\section*{Finite-size error of a charged defect in a Rytova--Keldysh sheet}

\subsection*{Premises and conventions}

A defect is a point charge $q$ in a sheet of zero thickness at $z=0$. Vacuum lies above the sheet, and a half-space of relative permittivity $\varepsilon_s$ lies below it. The sheet responds linearly, with in-plane polarization $-\chi\nabla\phi$. Periodic images occur in the plane and not along $z$. They form a Bravais lattice of cell area $A=\ell^2$ and nearest-neighbour spacing $L$, and a uniform charge $-q$ per cell, located in the sheet, compensates them. All other size-dependent energies are set to zero. SI units are used.

For in-plane wavevector $G$ the potential decays as $\phi_G e^{-G|z|}$, and the polarization charge of the sheet is $-\chi G^2\phi_G$. Gauss's law at $z=0$ reads $\varepsilon_0(1+\varepsilon_s)G\phi_G=q-\chi G^2\phi_G$. With $\kappa=(1+\varepsilon_s)/2$ and $\rho_0=\chi/2\varepsilon_0$ this gives
\begin{equation}
q\phi_G=\mathcal Q\,W(G),\qquad W(G)=\frac{2\pi}{G(1+r_0G)},\qquad r_0=\frac{\rho_0}{\kappa},\qquad \mathcal Q=\frac{q^2}{4\pi\varepsilon_0\kappa}.
\label{eq:W}
\end{equation}
The environment thus scales both the screening length $r_0$ and the coupling $\mathcal Q$.

The compensating charge removes the $G=0$ component. The finite-size error $\Delta E=E_{\rm per}-E_{\rm iso}$ is therefore
\begin{equation}
\Delta E=\frac{\mathcal Q}{2}\lim_{\eta\to0^+}\left[\frac1A\sum_{\mathbf G\neq0}-\int\!\frac{d^2G}{(2\pi)^2}\right]W(G)\,e^{-\eta G^2}.
\label{eq:def}
\end{equation}
The common cutoff $\eta$ makes both self-energies finite before they are subtracted.

\subsection*{Reduction to one integral}

Partial fractions give
\begin{equation}
\frac{1}{G(1+r_0G)}=\frac2\pi\int_0^\infty\frac{dp}{(G^2+p^2)(1+r_0^2p^2)} .
\label{eq:pf}
\end{equation}
Inserting $1/(G^2+p^2)=\int_0^\infty ds\,e^{-s(G^2+p^2)}$ and $p=k/r_0$ turns $W$ into a superposition of Gaussians,
\begin{equation}
W(G)=\frac{2\pi}{r_0}\int_0^\infty ds\,g\!\left(\frac{\sqrt s}{r_0}\right)e^{-sG^2},\qquad
g(x)=\frac2\pi\int_0^\infty\frac{e^{-x^2k^2}}{1+k^2}\,dk .
\label{eq:g}
\end{equation}
Differentiation gives $g'=2xg-2/\sqrt\pi$ with $g(0)=1$, so $g(x)=e^{x^2}\operatorname{erfc}x$.

Let $\mathbf n$ run over the image lattice scaled to unit cell area, and let $\theta(t)=\sum_{\mathbf n}e^{-\pi t|\mathbf n|^2}$. The dual of a two-dimensional lattice of unit area is the same lattice rotated by a right angle. Hence the reciprocal vectors have lengths $2\pi|\mathbf n|/\ell$, and Poisson summation gives
\begin{equation}
\theta(1/t)=t\,\theta(t).
\label{eq:poisson}
\end{equation}
With $s=\ell^2t/4\pi$, the bracket in \eqref{eq:def} acting on $e^{-sG^2}$ gives $b(t)/\ell^2$, where $b(t)=\theta(t)-1-1/t$. By \eqref{eq:poisson}, $b\to-1$ as $t\to0$, while $b\to-1/t$ as $t\to\infty$. Thus $|b|$ is bounded by a constant times $1/(1+t)$. Since $g$ decays as $1/x$, dominated convergence permits $\eta\to0$:
\begin{equation}
\Delta E=\frac{\mathcal Q}{4r_0}\int_0^\infty g(\lambda\sqrt t)\,b(t)\,dt,\qquad \lambda=\frac{\ell}{2\sqrt\pi\,r_0}.
\label{eq:master}
\end{equation}

\subsection*{Large cells, $L\gg r_0$}

Write $g(x)=1/(\sqrt\pi x)-h(x)$. From \eqref{eq:g},
\begin{equation}
h(x)=\frac2\pi\int_0^\infty\frac{k^2e^{-x^2k^2}}{1+k^2}\,dk,\qquad 0\le h(x)\le\frac{1}{2\sqrt\pi\,x^3},
\label{eq:h}
\end{equation}
where the bound follows from $1/(1+k^2)\le1$. The first part of $g$ contributes $-M\mathcal Q/\ell$ with
\begin{equation}
M=-\frac12\int_0^\infty\frac{b(t)}{\sqrt t}\,dt=2-\int_1^\infty\frac{\theta(t)-1}{\sqrt t}\,dt .
\label{eq:M}
\end{equation}
The second form results from mapping $0<t<1$ to $t>1$ with \eqref{eq:poisson}.

In the part with $h$, split $b=-1+(\theta-1/t)$. The term $-1$ yields
\begin{equation}
\int_0^\infty h(\lambda\sqrt t)\,dt=\frac{2}{\pi\lambda^2}\int_0^\infty\frac{dk}{1+k^2}=\frac1{\lambda^2},
\end{equation}
which contributes $\mathcal Q/(4r_0\lambda^2)=\pi\mathcal Qr_0/\ell^2$. The remaining factor $\theta(t)-1/t=[\theta(1/t)-1]/t$ is positive. The bound on $h$ and the substitution $t\to1/t$ then give
\begin{equation}
\Delta E=-\frac{M\mathcal Q}{\ell}+\frac{\pi\mathcal Qr_0}{\ell^2}-\mathcal R,\qquad
0\le\mathcal R\le\frac{\mathcal Qr_0^2}{2\ell^3}\sum_{\mathbf n\ne0}\frac1{|\mathbf n|^3}.
\label{eq:large}
\end{equation}
For a square lattice $\ell=L$ and $M=1.9501$. For a hexagonal lattice $\ell^2=\sqrt3L^2/2$ and $M=1.9605$.

\subsection*{Small cells, $L\ll r_0$}

Splitting \eqref{eq:master} at $t=1$ and applying \eqref{eq:poisson} below it gives
\begin{equation}
\begin{aligned}
\Delta E=\frac{\mathcal Q}{4r_0}\Big\{&\int_1^\infty[\theta(t)-1]\Big[g(\lambda\sqrt t)+\frac1t\,g\Big(\frac{\lambda}{\sqrt t}\Big)\Big]dt\\
&-\int_0^1g(\lambda\sqrt t)\,dt-T(\lambda)\Big\},\qquad T(\lambda)=\int_1^\infty g(\lambda\sqrt t)\,\frac{dt}{t}.
\end{aligned}
\label{eq:split}
\end{equation}
With the exponential integral $E_1(z)=\int_1^\infty e^{-zt}dt/t$, followed by an integration by parts and $v=\lambda k$,
\begin{equation}
T(\lambda)=\frac2\pi\int_0^\infty\frac{E_1(\lambda^2k^2)}{1+k^2}\,dk=\frac4\pi\int_0^\infty e^{-v^2}\arctan\!\Big(\frac v\lambda\Big)\frac{dv}{v}.
\label{eq:T}
\end{equation}
Now use $E_1(z)=-\gamma-\ln z+\int_0^z(1-e^{-y})\,dy/y$, where $\gamma$ is Euler's constant. The average of $\ln k$ with weight $1/(1+k^2)$ vanishes, because $k\to1/k$ reverses its sign. In the last term of $E_1$, the estimate $1/(1+k^2)\le1/k^2$ and $v=\lambda k$ leave $\lambda$ times a convergent integral. Hence
\begin{equation}
T(\lambda)=-2\ln\lambda-\gamma+O(\lambda).
\label{eq:Tsmall}
\end{equation}
The same estimate applied to \eqref{eq:g} gives $0\le1-g(x)\le2x/\sqrt\pi$. Setting $g=1$ in the other two integrals of \eqref{eq:split} therefore costs $O(\lambda)$, since $\theta-1$ decays exponentially. The result is
\begin{equation}
\begin{aligned}
\Delta E&=-\frac{\mathcal Q}{2r_0}\left[\ln\frac{r_0}{\ell}+c\right]+O\!\left(\frac{\mathcal Q\ell}{r_0^2}\right),\\
c&=\frac12\left[\ln4\pi+1-\gamma-\int_1^\infty[\theta(t)-1]\Big(1+\frac1t\Big)dt\right].
\end{aligned}
\label{eq:small}
\end{equation}
Here $c=1.4265$ for the square and $c=1.4370$ for the hexagonal lattice. The prefactor equals $q^2/(16\pi\varepsilon_0\rho_0)\times2=q^2/(8\pi\varepsilon_0\rho_0)$, which does not depend on $\kappa$. At fixed $\rho_0$ the environment enters the logarithmic law through $\ln r_0$.

\subsection*{Consequence for polynomial extrapolation}

Let a polynomial of fixed degree in $1/L$ be fitted by unweighted least squares, or by interpolation, to cells of one shape with sizes $\ell_i$. Its intercept is a linear combination of the data with weights $w_i$. These depend on the size ratios and the degree, and $\sum_iw_i=1$ because constant data are reproduced. By \eqref{eq:small} the intercept differs from $E_{\rm iso}$ by
\begin{equation}
\delta=\sum_iw_i\,\Delta E(\ell_i)=-\frac{\mathcal Q}{2r_0}\left[\ln\frac{r_0}{\ell_1}+c-\sum_iw_i\ln\frac{\ell_i}{\ell_1}\right]+O\!\left(\frac{\mathcal Q\ell_1}{r_0^2}\right).
\label{eq:delta}
\end{equation}
At fixed size ratios the first logarithm grows without bound as $\ell_1/r_0\to0$, while the other terms in the bracket stay constant. Fits to sufficiently small cells therefore miss the isolated limit.

\subsection*{Illustration: WS$_2$ on SiO$_2$}

The model is a WS$_2$ monolayer with a defect of charge $q=e$ in hexagonal $N\times N$ supercells, so $L=Na$. The in-plane lattice constant of bulk 2H-WS$_2$ at $300$~K, $a=3.153$~\AA\ (compiled value, arXiv:1605.07067), is assumed for the monolayer. The vacuum screening length $\rho_0=40$~\AA\ and the substrate permittivity $\varepsilon_s=3.9$ are assumed parameters. They give $\kappa=2.45$, $r_0=16.3$~\AA\ and $\mathcal Q=5.88$~eV\,\AA. The table lists $\Delta E$ in eV from \eqref{eq:split}, from the logarithmic law \eqref{eq:small} without its remainder, and from the power law \eqref{eq:large} without $\mathcal R$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $L$ (\AA) & integral \eqref{eq:split} & logarithmic law & power law\\
\hline
3 & $9.46$ & $-0.391$ & $-0.370$ & $2.58$\\
4 & $12.6$ & $-0.345$ & $-0.318$ & $1.21$\\
5 & $15.8$ & $-0.311$ & $-0.278$ & $0.615$\\
$48$ & $151$ & $-0.0690$ & $0.129$ & $-0.0666$\\
\hline
\end{tabular}
\end{center}

The logarithmic law is the closer one at $N=3$, and the power law is the closer one at $N=48$. A quadratic in $1/L$ through $N=3,4,5$, where $L<r_0$, has the intercept weights $9/2$, $-16$ and $25/2$. Applied to the integral values, they give
\begin{equation}
\delta=\tfrac92\Delta E_3-16\,\Delta E_4+\tfrac{25}{2}\Delta E_5=-125\ \text{meV}.
\end{equation}
The extrapolated energy of this model lies $125$~meV below the isolated limit, although the quadratic passes through all three data points.

The figure compares $\Delta E$ from the integral \eqref{eq:split} with the quadratic through $N=3,4,5$, both as functions of $1/L$ for hexagonal cells with $q=e$, $\rho_0=40$~\AA\ and $\varepsilon_s=3.9$. The two curves nearly coincide over the fitted sizes but separate towards small $1/L$, where the integral approaches the isolated limit and the quadratic heads for the intercept $\delta$.

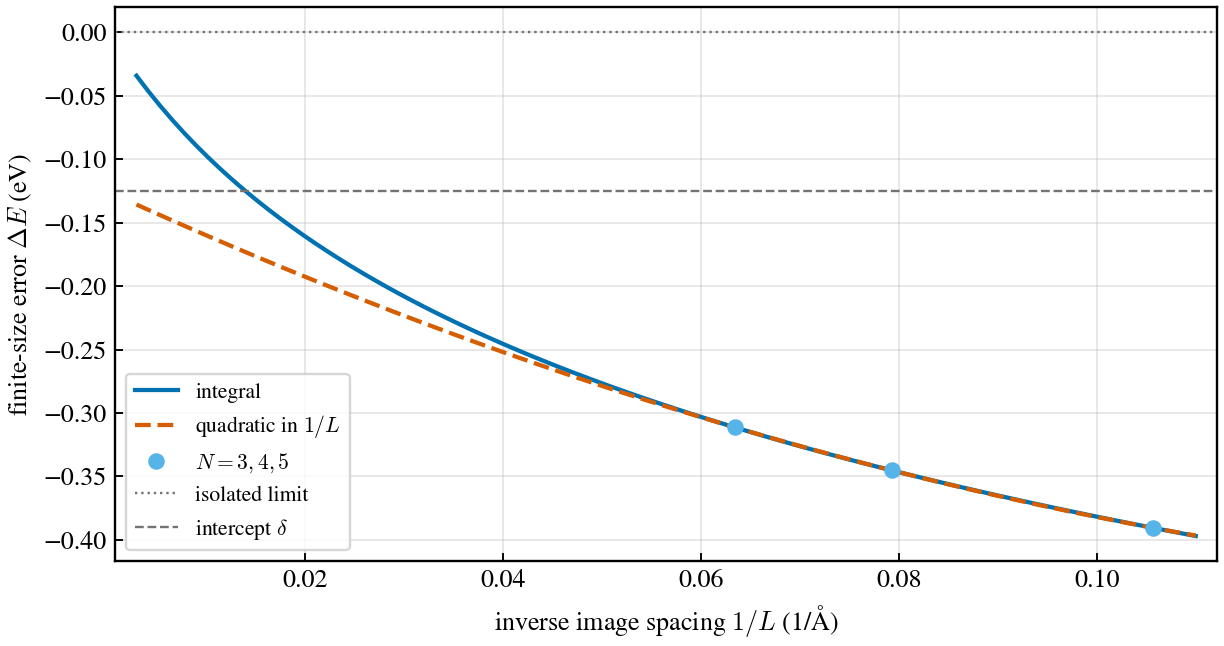

